\section*{Instability current of a perpendicular macrospin: limits and scaling}

\textbf{Problem.} A circular free layer of diameter $D$ and thickness $t$ in a CoFeB/MgO junction is modelled as one rigid spin with a perpendicular easy axis, at zero applied field. (a) Find by dimensional analysis how the instability current depends on the energy barrier. (b) Derive its prefactor. (c) to (g) Find the limits in damping, geometry, current, temperature and torque asymmetry, with leading corrections and crossovers. (h) Evaluate the results for $D=30$ nm and $t=1.5$ nm.

\textbf{Conventions.} SI units are used, $e>0$, and $\mathbf m$ is the unit vector of the magnetization, at angle $\theta$ to the axis $\hat{\mathbf z}$. The saturation magnetization is $M_s$, the volume is $V=\pi D^2t/4$, and $H_k>0$ is the net anisotropy field, with demagnetization included. The energy is
\begin{equation}
E=E_b\sin^2\theta,\qquad E_b=\tfrac12\mu_0M_sH_kV .
\end{equation}
The gyromagnetic ratio is $\gamma=2\mu_B/\hbar$, so that the $g$ factor is 2, and $\omega_k=\gamma\mu_0H_k$. The Gilbert damping is $\alpha$. The current $I$ is positive when its torque drives $\mathbf m$ away from $+\hat{\mathbf z}$. The efficiency $\eta$ is defined by the torque $(\hbar\eta I/2e)\sin\theta$, and it is independent of $\theta$ except in part (g). There is no field-like torque.

\subsection*{Solution (a): dimensional analysis [3 marks]}

The equation of motion contains the torque amplitude $\hbar\eta I/2e$, the barrier $E_b$, the angular momentum $L=M_sV/\gamma$ and the number $\alpha$. The first two are energies and the third is an energy times a time. The threshold torque amplitude is an energy, and the only product of powers of $E_b$ and $L$ with this dimension is $E_b$ itself. Hence
\begin{equation}
\frac{\hbar\eta I_{c0}}{2e}=E_b\,g(\alpha).
\end{equation}
The current therefore depends on $M_s$, $H_k$ and $V$ through their product in $E_b$. Times scale as $L/E_b=2/\omega_k$. The function $g$ requires the dynamics.

\subsection*{Solution (b): the instability [5 marks]}

Dividing the spin-transfer torque by $L$ gives the rate
\begin{equation}
s=\frac{\gamma\hbar\eta I}{2eM_sV}.
\end{equation}
With this torque on the right of the Gilbert equation,
\begin{equation}
\dot{\mathbf m}-\alpha\,\mathbf m\times\dot{\mathbf m}=\mathbf T,\qquad
\mathbf T=-\omega_k\cos\theta\,\mathbf m\times\hat{\mathbf z}+s\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}).
\end{equation}
Both $\mathbf T$ and $\dot{\mathbf m}$ are perpendicular to $\mathbf m$. On such vectors $\mathbf m\times(\mathbf m\times\cdot)=-1$, hence
\begin{equation}
\dot{\mathbf m}=\frac{\mathbf T+\alpha\,\mathbf m\times\mathbf T}{1+\alpha^2}.
\end{equation}
The $z$ component is $-\sin\theta\,\dot\theta$. Inserting $\mathbf T$ gives
\begin{equation}
\dot\theta=\frac{s-\alpha\omega_k\cos\theta}{1+\alpha^2}\sin\theta .
\end{equation}
Near $\theta=0$ the angle grows at the rate $(s-\alpha\omega_k)/(1+\alpha^2)$. The sign changes at $s=\alpha\omega_k$, which gives
\begin{equation}
\boxed{I_{c0}=\frac{2e\alpha\mu_0M_sVH_k}{\hbar\eta}=\frac{4e\alpha E_b}{\hbar\eta}}
\end{equation}
and $g(\alpha)=2\alpha$. Define $i=I/I_{c0}$ and the relaxation time $\tau_D$. Then
\begin{equation}
\tau_D\dot\theta=(i-\cos\theta)\sin\theta,\qquad \tau_D=\frac{1+\alpha^2}{\alpha\omega_k}.
\end{equation}
For $i>1$ the right side is positive at every angle between the poles, so the instability ends in full reversal.

\subsection*{Solution (c): damping and efficiency [2 marks]}

The threshold is linear in $\alpha$ without a correction at any order, because the factor $1+\alpha^2$ divides both terms of the growth rate. It appears in the relaxation time:
\begin{equation}
\omega_k\tau_D=\frac1\alpha+\alpha .
\end{equation}
For small $\alpha$ the first term leads and the relative correction is $\alpha^2$. For large $\alpha$ the second leads and the relative correction is $\alpha^{-2}$. The crossover, also the minimum of $\tau_D$, is $\alpha=1$. The efficiency enters through the product $\eta I$, so $I_{c0}\propto1/\eta$ has no crossover.

\subsection*{Solution (d): thickness and width [4 marks]}

Let an interface energy $K_i$ per area favour the axis, and let the demagnetizing field be that of an extended film. With $A=\pi D^2/4$ the barrier is
\begin{equation}
E_b=A\left(K_i-\tfrac12\mu_0M_s^2t\right)=AK_i\left(1-\frac{t}{t_c}\right),\qquad t_c=\frac{2K_i}{\mu_0M_s^2},
\end{equation}
which corresponds to $H_k=2K_i/(\mu_0M_st)-M_s$. Let $K_i$, $M_s$, $\alpha$ and $\eta$ be independent of $t$ and $D$. Then $I_{c0}$ follows the same linear law.

For $t\ll t_c$ the current tends to the constant $4e\alpha AK_i/(\hbar\eta)$, with relative correction $-t/t_c$. The volume vanishes in this limit, but $H_k$ grows as $1/t$ and their product stays finite. For $t\to t_c$ the current vanishes linearly. The barrier $AK_i(1-t/t_c)$ and the demagnetizing loss $AK_it/t_c$ are equal at $t=t_c/2$, which is taken as the crossover. The local exponent is
\begin{equation}
\frac{d\ln I_{c0}}{d\ln t}=-\frac{t}{t_c-t}.
\end{equation}

At fixed thickness both $I_{c0}$ and $E_b$ scale as $D^2$. The threshold current density $I_{c0}/A$ is then independent of $D$. The ratio of barrier to current,
\begin{equation}
\frac{E_b}{I_{c0}}=\frac{\hbar\eta}{4e\alpha},
\end{equation}
is independent of $D$, $t$, $M_s$ and $K_i$. Within the model, geometry therefore cannot lower the current at a fixed barrier, whereas a smaller $\alpha/\eta$ does.

\subsection*{Solution (e): current above threshold [6 marks]}

Let the motion start at a prescribed angle $\theta_0$, without noise during reversal, and let $t_s$ be the time to reach the equator. With $c=\cos\theta$ and $c_0=\cos\theta_0$,
\begin{equation}
\frac{t_s}{\tau_D}=\int_0^{c_0}\frac{dc}{(i-c)(1-c^2)} .
\end{equation}
Partial fractions give
\begin{equation}
\frac{t_s}{\tau_D}=-\frac{\ln(1-c_0)}{2(i-1)}+\frac{\ln(1+c_0)}{2(i+1)}+\frac{\ln(1-c_0/i)}{i^2-1}.
\end{equation}

\emph{Small start angle, fixed $i>1$.} Inserting $1-c_0\simeq\theta_0^2/2$ gives
\begin{equation}
\frac{t_s}{\tau_D}\simeq\frac{\ln(1/\theta_0)}{i-1}+\frac{i\ln2+\ln(1-1/i)}{i^2-1}.
\end{equation}

\emph{Current at threshold.} For $i\to1$ at fixed $\theta_0$ the time stays finite. The integrand becomes $1/[(1-c)^2(1+c)]$, and integration followed by expansion in $\theta_0$ yields
\begin{equation}
\frac{t_s}{\tau_D}=\frac1{\theta_0^2}+\frac12\ln\frac2{\theta_0}-\frac5{12}+O(\theta_0^2).
\end{equation}
The crossover between these two forms follows from $i-\cos\theta_0\simeq(i-1)+\theta_0^2/2$. The terms are equal at $i-1=\theta_0^2/2$.

\emph{Large current.} Expanding $1/(i-c)=1/i+c/i^2+\dots$ under the integral gives
\begin{equation}
\frac{t_s}{\tau_D}=\frac1i\ln\cot\frac{\theta_0}2+\frac1{i^2}\ln\frac1{\sin\theta_0}+O(i^{-3}).
\end{equation}
The charge $It_s$ then tends to
\begin{equation}
Q_\infty=\frac{2eM_sV(1+\alpha^2)}{\gamma\hbar\eta}\ln\cot\frac{\theta_0}{2}.
\end{equation}
At fixed $\theta_0$ this limit does not contain $H_k$, and its relative dependence on damping is $\alpha^2$. Fast reversal is thus set by the angular momentum, while the threshold is set by the barrier. In the leading logarithm of small $\theta_0$, the charge is proportional to $i/(i-1)$. It is twice its large-current value at $i=2$, which marks this crossover.

The reduced time $t_s/\tau_D$ to the equator is plotted against the relative excess current $i-1$, at the fixed start angle $\theta_0=0.142$ rad used in part (h). Close to threshold it stays at a finite value, which it leaves around $i-1=\theta_0^2/2$. Beyond $i=2$ it approaches the two-term large-current expansion.

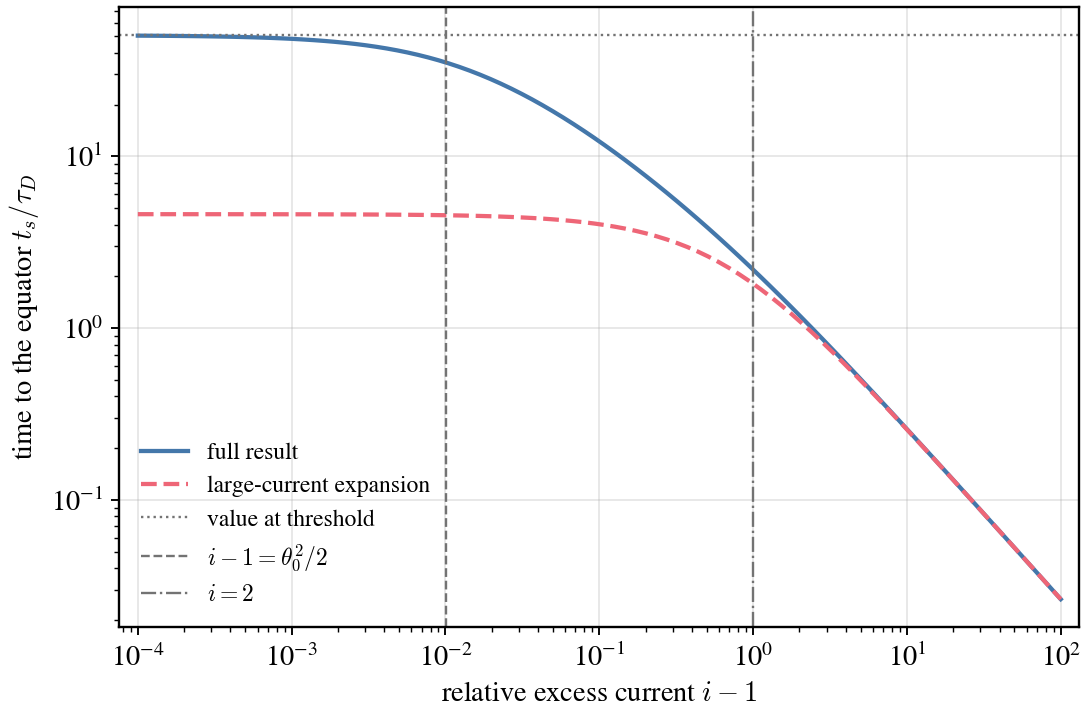

\subsection*{Solution (f): temperature [6 marks]}

Let $\Delta=E_b/k_BT$. In equilibrium at $I=0$, within the well $0\le\theta\le\pi/2$, the weight is $e^{-\Delta\sin^2\theta}\sin\theta\,d\theta$. Expansion for large and small $\Delta$ gives
\begin{equation}
\langle\sin^2\theta\rangle=\frac1\Delta+\frac1{2\Delta^2}+\dots,\qquad
\langle\sin^2\theta\rangle=\frac23-\frac{4\Delta}{45}+\dots
\end{equation}
The leading terms meet at $\Delta=3/2$. Since $\Delta\propto D^2$, this corresponds to the width
\begin{equation}
D_*=D\sqrt{\frac{3}{2\Delta}} .
\end{equation}
For large $\Delta$ the root-mean-square start angle is $\Delta^{-1/2}$ to leading order.

\emph{Below threshold.} The drift in part (b) can be written as $\dot\theta=-(2E_b\tau_D)^{-1}\,dU/d\theta$, with
\begin{equation}
U=E_b(\sin^2\theta+2i\cos\theta).
\end{equation}
Let the thermal field be isotropic white noise, unchanged by the current. The equilibrium distribution at $I=0$ fixes its angular diffusion constant as $1/(2\Delta\tau_D)$. The state of zero polar probability flux then has the weight $e^{-U/k_BT}\sin\theta$. For $0\le i<1$ the maximum of $U$ lies at $\cos\theta=i$, and its height above the initial pole is
\begin{equation}
U_{\max}-U(0)=E_b(1-i)^2 .
\end{equation}
At small current the barrier is $E_b(1-2i)$ with correction $E_bi^2$. Near threshold it closes quadratically. It equals $k_BT$ at $i_-=1-\Delta^{-1/2}$.

\emph{Above threshold.} For small angles, drift and diffusion in the plane normal to $\hat{\mathbf z}$ give
\begin{equation}
\tau_D\frac{d\langle\theta^2\rangle}{dt'}=2(i-1)\langle\theta^2\rangle+\frac2\Delta ,
\end{equation}
where $t'$ is time. With the initial value $1/\Delta$ the solution is
\begin{equation}
\langle\theta^2\rangle=\frac1\Delta\left[\frac{i}{i-1}e^{2(i-1)t'/\tau_D}-\frac1{i-1}\right].
\end{equation}
The growing part behaves as if the initial mean square were $i/[\Delta(i-1)]$. For large $i$ this tends to $1/\Delta$ with relative correction $1/i$. Near threshold it becomes $1/[\Delta(i-1)]$. Inserting it in the crossover condition $i-1=\theta_0^2/2$ gives $i_+=1+(2\Delta)^{-1/2}$. The threshold is therefore blurred over a relative width of order $\Delta^{-1/2}$ on both sides.

\subsection*{Solution (g): torque asymmetry [4 marks]}

Let $\eta(\theta)=\eta_q/(1+\lambda\cos\theta)$ with $0\le\lambda<1$, where $\theta=0$ is parallel to the reference layer. Define $I_q=4e\alpha E_b/(\hbar\eta_q)$. Evaluating $\eta$ at the two poles gives the instability currents
\begin{equation}
I_{P}=(1+\lambda)I_q,\qquad I_{AP}=(1-\lambda)I_q
\end{equation}
for leaving the parallel and the antiparallel state, as magnitudes of opposite polarity. For small $\lambda$ they differ by $2\lambda I_q$, and for $\lambda\to1$ the second vanishes.

From the antiparallel side put $u=-\cos\theta$. Motion away from that pole requires $|I|/I_q>u(1-\lambda u)$. For $\lambda\le1/2$ the right side is largest at $u=1$, and instability means reversal. For $\lambda>1/2$ its maximum lies at $u=1/(2\lambda)$, and reversal requires
\begin{equation}
|I|>\frac{I_q}{4\lambda},\qquad \frac1{4\lambda}-(1-\lambda)=\frac{(1-2\lambda)^2}{4\lambda}.
\end{equation}
Between $I_{AP}$ and this value the motion stops at the larger root of $u(1-\lambda u)=|I|/I_q$. The drift points toward this root from both sides, so the spin precesses at a steady angle. The crossover is $\lambda=1/2$. From the parallel side the condition is $I/I_q>c(1+\lambda c)$, whose right side is largest at $c=1$ for all $0\le\lambda<1$.

\subsection*{Solution (h): numbers [5 marks]}

The model layer has the assumed parameters $\mu_0M_s=1.3$ T, $K_i=0.0013$ J/m$^2$, $\alpha=0.01$ and $\eta=0.6$, at $T=300$ K. The field is $\mu_0H_k=0.376$ T, and the barrier is $E_b=1.29$ eV, or $\Delta=49.7$. The boxed result gives
\begin{equation}
I_{c0}=20.9\ \mu\mathrm A,\qquad I_{c0}/A=2.95\ \mathrm{MA/cm^2}.
\end{equation}
The barrier per current is $\Delta/I_{c0}=2.38$ per $\mu$A. The relaxation time is $\tau_D=1.51$ ns. With $\theta_0=\Delta^{-1/2}=0.142$ rad and $i=2$, the noise-free time to the equator is $3.31$ ns. The large-current charge from the same angle is $Q_\infty=83.5$ fC.

\begin{center}
\begin{tabular}{lll}
Parameter & Crossover & Value in the model\\ \hline
damping & $\alpha=1$ & $\alpha=0.01$\\
thickness & $t_c/2=0.967$ nm & $t=1.5$ nm\\
width & $D_*=5.21$ nm & $D=30$ nm\\
current, thermal, lower & $i_-I_{c0}$ & $17.9$ $\mu$A\\
current, thermal, upper & $i_+I_{c0}$ & $23.0$ $\mu$A\\
current, fixed charge & $2I_{c0}$ & $41.7$ $\mu$A\\
asymmetry & $\lambda=1/2$ & $\lambda=0.3$ (assumed)
\end{tabular}
\end{center}

The layer lies on the low-damping side, on the wide side of $D_*$, and between $t_c/2$ and $t_c=1.93$ nm. The local thickness exponent is $-3.46$. With the tabulated $\lambda$ and $\eta_q=\eta$, the instability currents are $I_P=27.1$ $\mu$A and $I_{AP}=14.6$ $\mu$A. Because $\lambda<1/2$, each also produces full reversal once exceeded.